QUESTION

Argon-ion sputtering has left compensating defects in n-type silicon under a tungsten contact. I want the barrier height from a plot of 1/C² against reverse bias. The first-moment theorem says that if the net doping N(x) departs from its bulk value N_B only in a layer that stays depleted, the slope still gives N_B and the intercept voltage is

V_int = V_bi − (q/ε) ∫ x [N(x) − N_B] dx.

The derivation treats the depletion edge as sharp. Where does that enter, and what does a thermally smeared edge do to the intercept, compared with the shift from the damage?

ANSWER

The smeared edge lowers V_int by k_BT/q and leaves the slope alone. In the model of your contact worked out below, this outweighs the damage shift and has the opposite sign.

Conventions and premises

• x runs from the metal into the silicon, whose permittivity is ε. C is capacitance per area, V_R is reverse bias, and the extrapolated line reaches 1/C² = 0 at V_R = −V_int.
• u(x) is the upward band bending divided by q, measured from the deep bulk, so u(0) = V_bi + V_R. The field magnitude is F = −du/dx.
• N(x) is a fixed net donor density: neither the dc bias nor the ac signal changes the defect charge. N = N_B for x > d.
• Holes are neglected. Electrons are nondegenerate and in equilibrium with the bulk: n = N_B exp(−u/θ) for x > d, with θ = k_BT/q.
• "The layer stays depleted" means that n is dropped for x ≤ d.

Where the sharp edge enters

Beyond the layer, Poisson's equation is

d²u/dx² = (qN_B/ε) [1 − exp(−u/θ)].

Multiply by du/dx and integrate from the deep bulk, where u and F vanish:

F²/2 = (qN_B/ε) [u − θ(1 − exp(−u/θ))].

At x = d, drop the exponential, as the depleted layer requires:

u(d) = εF_d²/(2qN_B) + θ.

A sharp edge has no electrons between d and the edge, and gives the same relation without θ. This is the step where the assumption acts.

Carrying θ through to the capacitance

Inside the layer, F(x) = F_d + (q/ε) ∫ₓᵈ N(y) dy. Integrating F from 0 to d and adding u(d) gives

V_bi + V_R = u(d) + F_d d + (q/ε) ∫₀ᵈ x N(x) dx.

Define the length w = d + εF_d/(qN_B) and the moment M = ∫₀ᵈ x [N(x) − N_B] dx. Completing the square gives

V_bi + V_R = qN_B w²/(2ε) + qM/ε + θ.

The semiconductor charge per area is Q = εF_d + q ∫₀ᵈ N dx. Its integral term is fixed, so dQ = qN_B dw. The voltage relation gives dV_R = (qN_B w/ε) dw. Hence C = dQ/dV_R = ε/w, and

1/C² = [2/(qεN_B)] (V_R + V_bi − θ − qM/ε).

The slope is unchanged, and the corrected theorem reads

V_int = V_bi − k_BT/q − qM/ε.

With the Debye length L defined by L² = εk_BT/(q²N_B), this becomes

V_int = V_bi − (q/ε)(M + N_B L²).

The smeared edge therefore shifts the intercept as an added donor moment N_B L² would. Compensation makes M negative, so the two shifts oppose each other.

Size for the sputtered contact

Take T = 300 K and a relative permittivity of 11.7 (compiled value, Ioffe Institute). The rest is an assumed model:

• bulk doping N_B = 10¹⁶ cm⁻³
• built-in voltage V_bi = 0.5 V
• compensation N − N_B = −N₀(1 − x/d), with N₀ = 8 × 10¹⁵ cm⁻³ and d = 100 nm

The moment is M = −N₀d²/6, and the model gives:

Damage shift, −qM/ε: +20.6 mV
Smeared-edge shift, −k_BT/q: −25.9 mV
Resulting intercept, V_int: 0.4948 V

The correction is 1.25 times the damage shift in magnitude. The intercept lies below V_bi, although the damage alone would put it above.

With a sharp edge the damage raises the intercept at every depth d, whereas with the smeared edge the intercept lies below V_bi until d reaches 112 nm. The plot shows both shifts V_int − V_bi against d, with N₀ = 8 × 10¹⁵ cm⁻³ and T = 300 K held fixed. The two curves stay k_BT/q apart, and the model contact lies just short of the depth where the shifts cancel.

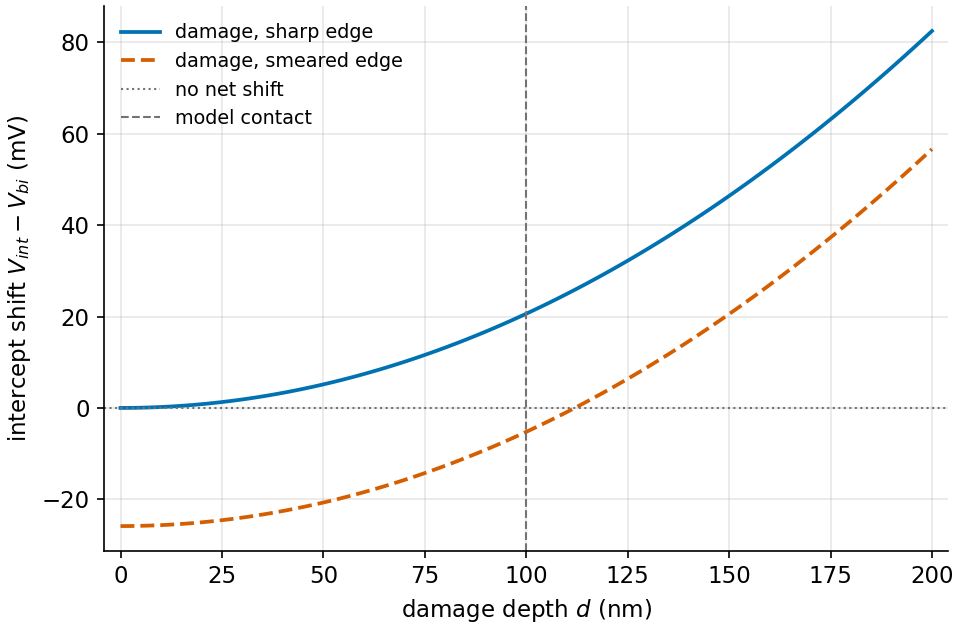

Is the layer depleted enough? For a sweep from 1 V to 3 V, the lowest bias is the critical one, because w and u(d) grow with V_R. There w = 440 nm, and u(d) = qN_B(w − d)²/(2ε) + θ = 0.918 V. This gives n(d)/N_B = 3.8 × 10⁻¹⁶. Since N₀ < N_B, the net doping is positive throughout the layer, so u rises towards the metal and the same Boltzmann factor falls further.

What this does to your analysis

If you know M and want the barrier, use V_bi = V_int + k_BT/q + qM/ε. Leaving out the thermal term makes the barrier height too low by k_BT, here 25.9 meV.

If you know V_bi and want the damage, the uncorrected theorem returns M + N_B L² instead of M. In this model that is +3.38 × 10⁴ cm⁻¹ instead of −1.33 × 10⁵ cm⁻¹. The sign is wrong: a compensated layer would be reported as one with extra donors.